Dear colleague,

You asked what the value $z_4=2$ would mean for your bismuth crystals. I take that value as a hypothesis and use no band data of bismuth. I first derive the group to which $z_4$ belongs, and then solve an eight-band model crystal with $z_4=2$ and zero weak indices. Its bulk is gapped. An inversion-symmetric rod cut from it along the primitive vector $\mathbf a_2$, with the sides of its cross-section along the other two primitive vectors, has four gapped faces, and two opposite hinges of that rod conduct.

\section*{Parity counts}

The electrons are independent and move in a crystal with primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$. The symmetries imposed are the translations, inversion $P$ about the origin (space group $P\bar1$), and time reversal $\Theta$, with $\Theta^2=-1$ and $P\Theta=\Theta P$. Spin--orbit coupling is allowed. The product $P\Theta$ leaves the wave vector $\mathbf k$ unchanged and squares to $-1$, so by Kramers' theorem the bands come in degenerate pairs. I assume a direct gap at every $\mathbf k$ above the lowest $N$ pairs, and call these occupied. For statements about boundaries I also assume that the Fermi level lies in a gap common to all $\mathbf k$.

Write $k_j=\mathbf k\cdot\mathbf a_j$. Inversion maps $\mathbf k$ to itself, up to a reciprocal lattice vector, at the eight time-reversal-invariant momenta (TRIM) $k_j=\pi m_j$, with $m_j\in\{0,1\}$. There the two partners of a Kramers pair share one parity, because $P$ commutes with $\Theta$. Let $n(m)$ be the number of occupied \emph{pairs} of odd parity. The symmetry data form the vector
\begin{equation}
b=\bigl(N;\,n(m)\bigr)\in\mathbb Z^9 .
\end{equation}
Vectors add when sets of bands are joined, and negative entries stand for formal differences. Away from the TRIM no symmetry distinguishes one pair from another, so the one compatibility condition is that $N$ be the same at all $\mathbf k$. It is already built into $b$.

Gapped crystals generate the whole of $\mathbb Z^9$, as a four-band model shows. Let the Pauli matrices $\sigma_{x,y,z}$ act on an even and an odd orbital at the origin, and $s_{1,2,3}$ on spin. Then $P=\sigma_z$ and $\Theta=is_2K$, where $K$ is complex conjugation. Choose an energy $t>0$ and a TRIM $m'$, put $\kappa_j=k_j-\pi m'_j$, and take
\begin{equation}
H_4=t\Bigl(\sum_j\cos\kappa_j-2\Bigr)\sigma_z+t\,\sigma_x\sum_j s_j\sin\kappa_j .
\end{equation}
The four matrices $\sigma_z$ and $\sigma_xs_j$ anticommute, so
\begin{equation}
H_4^2=t^2\Bigl[1+2\sum_{i<j}(1-\cos\kappa_i)(1-\cos\kappa_j)\Bigr]\ge t^2 .
\end{equation}
At a TRIM, $H_4$ is a multiple of $\sigma_z$, with a positive coefficient at $m'$ and a negative one at the other seven. The lower pair therefore has $b=(1;\delta_{mm'})$. These eight vectors and the vector $(1;0)$ of an isolated even orbital generate $\mathbb Z^9$.

\section*{Dividing out the atomic insulators}

An atomic insulator has its occupied states spanned by localised orbitals that respect the symmetries. The inversion centres of a cell lie at $\frac12\sum_jq_j\mathbf a_j$, with $q_j\in\{0,1\}$. Inversion about the origin displaces such a centre by the lattice vector $-\sum_jq_j\mathbf a_j$, so the Bloch sum of an even orbital placed there has parity $(-1)^{q\cdot m}$. Its vector is $(1;f_q)$, with
\begin{equation}
f_q(m)=\tfrac12\bigl[1-(-1)^{q\cdot m}\bigr].
\end{equation}
An odd orbital at the same centre gives $(1;0)+(1;1)-(1;f_q)$, where $(1;1)$ has $n=1$ at all TRIM. Two Kramers pairs at general positions $\pm\mathbf r$ form one even and one odd combination, and give $(1;0)+(1;1)$. The atomic vectors are thus generated by $(1;0)$, $(1;1)$ and the seven $(1;f_q)$ with $q\ne0$. Subtracting the first generator from the other eight leaves $(1;0)$, $(0;1)$ and the seven $(0;f_q)$.

A function on the corners of a cube has a unique expansion
\begin{equation}\label{poly}
n(m)=c_0+\sum_jc_jm_j+\sum_{i<j}c_{ij}m_im_j+c_{123}m_1m_2m_3 .
\end{equation}
The coefficients are finite differences of $n$, so this change of coordinates takes integers to integers in both directions. In the new coordinates $f_{100}=m_1$, and
\begin{equation}
f_{100}+f_{010}-f_{110}=2m_1m_2 ,
\end{equation}
with the same relations for permuted axes. The last generator gives
\begin{equation}
f_{111}-f_{110}-f_{101}-f_{011}+f_{100}+f_{010}+f_{001}=4m_1m_2m_3 .
\end{equation}
Each step replaces a generator by plus or minus itself plus an integer combination of the others, so it can be undone over the integers. In the coordinates $(N,c_0,c_1,c_2,c_3,c_{12},c_{13},c_{23},c_{123})$ the matrix of generators has become
\begin{equation}
\mathrm{diag}(1,1,1,1,1,2,2,2,4),
\end{equation}
which is its Smith normal form. The quotient of all allowed vectors by the atomic ones, the symmetry-indicator group, is therefore
\begin{equation}\label{group}
X=\mathbb Z_2\times\mathbb Z_2\times\mathbb Z_2\times\mathbb Z_4 .
\end{equation}
Its 32 classes are labelled by the three $c_{ij}$ modulo 2 and by $c_{123}$ modulo 4. A nonzero class excludes an atomic insulator.

To read the class directly from the parities, define
\begin{equation}\label{ind}
z_4=\sum_m n(m)\bmod4,\qquad \nu_j=\sum_{m:\,m_j=1}n(m)\bmod2 .
\end{equation}
Inserting (\ref{poly}) gives $z_4\equiv c_{123}+2(c_{12}+c_{13}+c_{23})$ modulo 4 and $\nu_3\equiv c_{12}+c_{123}$ modulo 2, and likewise for $\nu_1$ and $\nu_2$. These relations are inverted by $c_{12}\equiv\nu_3+z_4$ modulo 2, its permutations, and $c_{123}\equiv2(\nu_1+\nu_2+\nu_3)-z_4$ modulo 4. Hence $(\nu_1\nu_2\nu_3;z_4)$ labels the same 32 classes.

The Fu--Kane parity criterion holds for an insulator with $P$ and $\Theta$. It identifies the $\nu_j$ as the weak indices and $\sum_mn(m)$ modulo 2 as the strong index. Odd $z_4$ therefore means a strong topological insulator; $H_4$ with $m'=0$ is one, in the class $(000;1)$. In the class $(000;2)$ all four Fu--Kane indices vanish, and yet the crystal is not atomic.

Moving the origin by $\mathbf a_j/2$ multiplies the parities by $(-1)^{m_j}$. It replaces $n$ by $N-n$ at the four TRIM with $m_j=1$, and so changes $z_4$ by $2\nu_j$ modulo 4. When the weak indices vanish, $z_4$ is independent of the inversion centre chosen.

\section*{The smallest model of the class $(000;2)$}

One occupied pair cannot give this class. With $N=1$ each $n(m)$ is 0 or 1, so $z_4=2$ requires two or six odd TRIM. If two are odd, at $m$ and $m'$, then $\nu_j\equiv m_j+m'_j$, which is nonzero for some $j$ because the points differ. If six are odd, the same argument applies to the two even ones. All the bands of a tight-binding model together are atomic, so the empty bands must lie in the inverse class, which is again $(000;2)$. We need at least two occupied and two empty pairs, that is, eight bands.

Take layers parallel to $\mathbf a_1$ and $\mathbf a_2$, displaced by $l\mathbf a_3/2$ with integer $l$. Even $l$ are called A layers and odd $l$ B layers. Each layer has one site per cell, carrying an even and an odd orbital with spin. For spin up, layer $l$ has the Hamiltonian
\begin{equation}
h_l=M\sigma_z+t\sin k_1\,\sigma_x+(-1)^l\,t\sin k_2\,\sigma_y ,
\end{equation}
where $M=t(\cos k_1+\cos k_2-1)$. Its square is $t^2[1+2(1-\cos k_1)(1-\cos k_2)]$, so its levels obey $|E|\ge t$. The hopping between layers $l$ and $l+1$, in either direction, is
\begin{equation}
V_l=u-(-1)^l\,w\,\sigma_y ,\qquad 0<w<u,\quad 2(u+w)<t .
\end{equation}
Inversion acts as $\sigma_z$ together with $l\to-l$ and a reversal of $k_1$ and $k_2$. It is a symmetry, because $\sigma_zh_l(k_1,k_2)\sigma_z=h_{-l}(-k_1,-k_2)$ and $\sigma_zV_l\sigma_z=V_{-l-1}$.

Let the Pauli matrices $\mu_{x,y,z}$ act on the layer type, with $\mu_z=1$ on A, and attach the Bloch phase $e^{ik_3l/2}$ to layer $l$. The spin-up block is then
\begin{equation}\label{bloch}
h(\mathbf k)=M\sigma_z+t\sin k_1\,\sigma_x+t\sin k_2\,\sigma_y\mu_z+U\mu_x+W\sigma_y\mu_y ,
\end{equation}
with $U=2u\cos(k_3/2)$ and $W=2w\sin(k_3/2)$. The spin-down block is its time reverse $h^*(-\mathbf k)$. The terms in $\sin k_1$ and in $w$ change sign between the two blocks, and they are the spin--orbit coupling of the model. Each state of $h$ stands for one Kramers pair, and the Fermi level is at $E=0$.

The matrix $\mu_x$ commutes with the first two terms of (\ref{bloch}), and all other pairs of terms anticommute. Squaring $h$ therefore gives
\begin{equation}
E^2=(R\pm|U|)^2+t^2\sin^2k_2+W^2,\qquad R^2=M^2+t^2\sin^2k_1 .
\end{equation}
Since $R^2+t^2\sin^2k_2\ge t^2$ and $|U|\le2u$, the triangle inequality gives $|E|\ge t-2u$. Equality holds at $\mathbf k=0$, so the bulk gap is $2(t-2u)$.

The parity operator is $\sigma_z$ at $m_3=0$. It is $\sigma_z\mu_z$ at $m_3=1$, because the B sites lie at half a lattice vector. At $m_3=0$ we have $h=M\sigma_z+2u\mu_x$ with $|M|>2u$, so both occupied states are odd if $M>0$ and even if $M<0$. At $m_3=1$ we have $h=M\sigma_z+2w\sigma_y\mu_y$. Each parity sector then has the two levels $\pm\sqrt{M^2+4w^2}$, so one occupied state is odd and one is even. The counts are:

\begin{center}
\begin{tabular}{lcccc}
$(m_1,m_2)$ & $(0,0)$ & $(1,0)$ & $(0,1)$ & $(1,1)$\\ \hline
$M/t$ & $1$ & $-1$ & $-1$ & $-3$\\
$n$ at $m_3=0$ & 2 & 0 & 0 & 0\\
$n$ at $m_3=1$ & 1 & 1 & 1 & 1
\end{tabular}
\end{center}

They add up to 6, and the sums over $m_1=1$, $m_2=1$ and $m_3=1$ are 2, 2 and 4. By (\ref{ind}) the class is $(000;2)$.

\section*{The faces}

Keep the crystal periodic along $\mathbf a_2$, and make boundaries by removing sites. Split the Hamiltonian as
\begin{equation}
h=D+t\sin k_2\,\Gamma+V,\qquad \Gamma=(-1)^l\sigma_y ,
\end{equation}
where $D=M\sigma_z+t\sin k_1\,\sigma_x$ and $V$ is the hopping between layers. For each eigenvalue of $\sigma_y$, $V$ is a chain with alternating bonds $u-w$ and $u+w$, so its norm is at most $2u$. A face parallel to the layers leaves every layer intact with $|E|\ge t$. With $V$ included, all its states obey $|E|\ge t-2u$.

For a side face, label the sites along $\mathbf a_1$ by a column index $j$. With $\lambda=1-\cos k_2$ and $\Pi_\pm=(1\pm\sigma_y)/2$,
\begin{equation}
(D\psi)_j=t\sigma_z\bigl(-\lambda\psi_j+\Pi_+\psi_{j+1}+\Pi_-\psi_{j-1}\bigr).
\end{equation}
Let $\chi_\pm$ be the eigenvectors of $\sigma_y$ with eigenvalues $\pm1$. On the half-space $j\ge0$, whose boundary I call the left face, $D$ annihilates $\psi_j=\lambda^j\chi_+$. This state is normalisable for $|k_2|<\pi/2$.

Both $\Gamma$ and $V$ commute with $\sigma_y$ and leave $j$ alone, so these states, one for each layer, span an invariant subspace of $h$. In it $h$ is a chain with site energies $(-1)^lt\sin k_2$ and bonds $u-(-1)^lw$. Its bands are
\begin{equation}\label{face}
E=\pm\sqrt{t^2\sin^2k_2+4u^2\cos^2(k_3/2)+4w^2\sin^2(k_3/2)} .
\end{equation}
The smallest $|E|$ is $2w$, at $k_2=0$ and $k_3=\pi$.

The operator $D$ is itself a chain with alternating bonds $t\lambda$ and $t$, so the rest of its spectrum obeys $|D|\ge t|1-\lambda|=t|\cos k_2|$. Since $D$ anticommutes with $\Gamma$, the remaining states have $|D+t\sin k_2\,\Gamma|\ge t$, and hence $|E|\ge t-2u>2w$. The gap of the left face is thus $4w$. The right face is its inversion image. It has the same gap, but its states carry $\chi_-$ and its bonds are $u+(-1)^lw$: the strong and weak bonds are interchanged.

\section*{The hinges}

Now keep the quadrant $j\ge0$, $l\ge0$. The chain on the left face starts with the weak bond $u-w$. Try a state with amplitudes $g_p$ on the A layers $l=2p$ and none on the B layers. The equation on each B layer reads $(u-w)g_p+(u+w)g_{p+1}=0$, and $\Gamma=1$ on such a state. We obtain the eigenstate
\begin{equation}\label{hinge}
\psi_{j,2p}=\lambda^j(-\rho)^p\chi_+,\qquad \rho=\frac{u-w}{u+w},\qquad E=t\sin k_2 ,
\end{equation}
for $|k_2|<\pi/2$. It decays away from the bottom left hinge in both transverse directions. Its spin-down partner has $E=-t\sin k_2$, and the two form a helical pair. On the right face the chain starts with the strong bond, the corresponding amplitudes grow upwards, and the bottom right hinge has no such mode.

To count all states at the Fermi level, take an inversion-symmetric rod with at least two columns and with layers $l=0,\dots,2L$. The matrix $\Gamma$ anticommutes with both $D$ and $V$, so
\begin{equation}
h^2=(D+V)^2+t^2\sin^2k_2 .
\end{equation}
A state at $E=0$ therefore requires $k_2=0$ or $k_2=\pi$. At $k_2=\pi$ we have $\lambda=2$ and $|D|\ge t$, so $|E|\ge t-2u$. At $k_2=0$ we have $\lambda=0$, and $D$ falls apart into dimers with levels $\pm t$. It leaves $\chi_+$ in the first column and $\chi_-$ in the last column unpaired. The dimer states again obey $|E|\ge t-2u$.

The unpaired states form two chains of $2L+1$ sites. The square of either chain Hamiltonian, restricted to the $L$ B layers, is a uniform chain with diagonal entries $2(u^2+w^2)$ and hopping $u^2-w^2$. Its standing waves give the levels $\pm E_r$, with
\begin{equation}\label{levels}
E_r=2\sqrt{u^2\cos^2\theta_r+w^2\sin^2\theta_r},\qquad \theta_r=\frac{\pi r}{2(L+1)},
\end{equation}
for $r=1,\dots,L$. One level of each chain remains, and it lies at zero. For the left chain it is the state (\ref{hinge}) at the bottom, and for the right chain it is the inversion image at the top. The rod thus has two helical pairs at the Fermi level, on diagonally opposite hinges. Two modes travel in each direction, so the Landauer formula gives a conductance $2e^2/h$ (here $e$ is the elementary charge and $h$ is Planck's constant) at zero temperature, with reflectionless contacts and no scattering.

For numbers I assume $t=300$~meV, $u=60$~meV, $w=30$~meV and primitive vectors of length $a=0.5$~nm; the results belong to the model. The bulk gap is 360~meV and the gap of the side faces is 120~meV. The hinge mode crosses the Fermi level with speed $ta/\hbar=228$~km/s. Its amplitude decays along $\mathbf a_3$ over $a/\ln(1/\rho)=0.455$~nm. At $k_2=0$ the outermost row of sites of the quadrant holds the fraction $1-\rho^2=0.889$ of its probability.

The hinge state (\ref{hinge}) and its spin-down partner, with $E=\pm t\sin k_2$, cross the gap that the bulk and the faces leave open. The plot shows them against $k_2$ for $t=300$~meV, $u=60$~meV and $w=30$~meV, together with the edges of the face bands (\ref{face}), at $k_3=\pi$, and of the bulk bands, at $k_1=k_3=0$. The face gap of 120~meV lies inside the bulk gap of 360~meV, and only the helical pair reaches the Fermi level $E=0$.

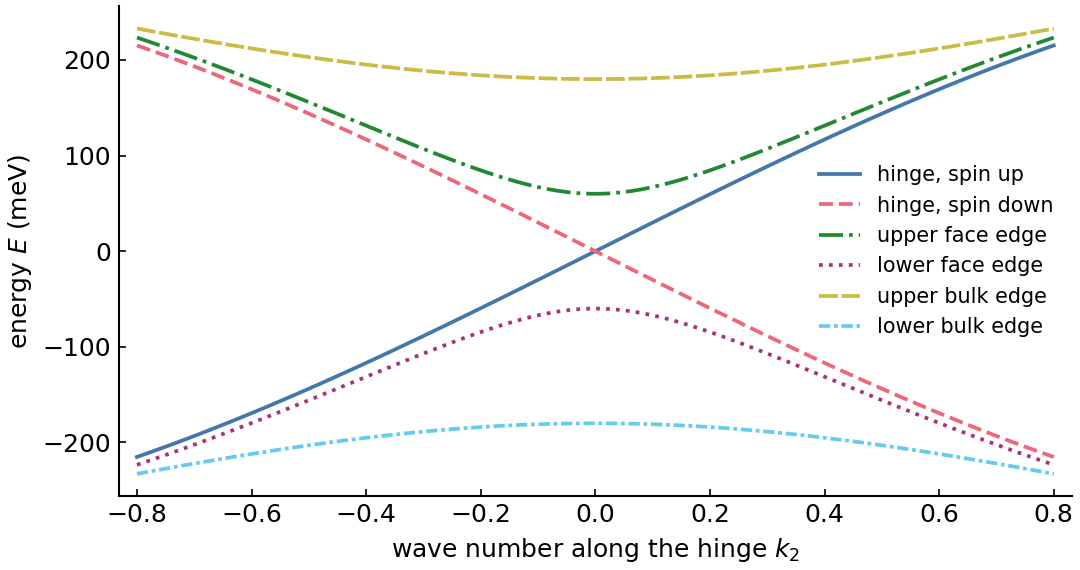

For a rod of three columns and nine layers ($L=4$), $h$ is a $54\times54$ matrix. Diagonalising it at $k_2=0$ gives two zero levels, followed by these positive levels, each twofold:

\begin{center}
\begin{tabular}{ccc}
$r$ & Eq.~(\ref{levels}), meV & diagonalisation, meV\\ \hline
4 & 68.05 & 68.05\\
3 & 85.62 & 85.62\\
2 & 103.29 & 103.29\\
1 & 115.62 & 115.62
\end{tabular}
\end{center}

The next level lies at 187~meV, above the bound $t-2u=180$~meV.

\section*{Comparison with the general statement}

The parity counts of the model are $n=2\delta_{m0}+m_3$, so its vector is $2(1;\delta_{m0})+(1;f_{001})-(1;0)$. Up to atomic vectors it is twice that of the strong topological insulator $H_4$. The identity $\sum_q(-1)^{q\cdot m}=8\delta_{m0}$ gives $4\delta_{m0}=4-\sum_qf_q$, and hence
\begin{equation}
n=2+f_{001}-\tfrac12\sum_qf_q .
\end{equation}
The atomic generators are linearly independent, so the half-integer coefficients cannot be removed. Two copies of the model have integer coefficients. The model is thus an element of order two in the factor $\mathbb Z_4$ of (\ref{group}).

The condition on the weak indices is needed. With the interlayer hopping switched off, the A layers alone have the class $(001;2)$ and the B layers alone $(001;0)$. Each set is a weak topological insulator, and one parity pattern turns into the other when the origin moves by $\mathbf a_3/2$. In their sum the weak indices cancel and $z_4=2$ survives.

The boundary theorem for the class $(000;2)$, due to Khalaf, Po, Vishwanath and Watanabe, concerns insulators of independent electrons with $P$ and $\Theta$. It states that an inversion-symmetric sample with gapped faces carries an odd number of helical pairs along an inversion-symmetric line on its surface. This is the meaning of a higher-order phase. In the four-sided rod solved above, the line consists of two opposite hinges.

The model also shows what can and cannot be changed. A weak perturbation that keeps $\Theta$ and the period along $\mathbf a_2$ cannot split the pair of an isolated hinge at $k_2=0$, by Kramers' theorem, even if it mixes the spins. Adding one B layer at the top and one at the bottom keeps inversion and interchanges the end bonds of both chains. The two helical pairs then move to the other two hinges, so their position depends on the termination. Setting $w=0$ leaves the parity table unchanged but closes the face gap in (\ref{face}). Gapped faces are therefore a premise of the theorem and do not follow from the parities.

For your crystals the conclusion has two steps. If a direct gap separates the occupied pairs and the sums (\ref{ind}) give $(000;2)$, no atomic insulator reproduces their parities. If in addition the sample is inversion symmetric, keeps time reversal, and has its Fermi level in a gap of the bulk and of the faces, it carries helical hinge modes.

With best regards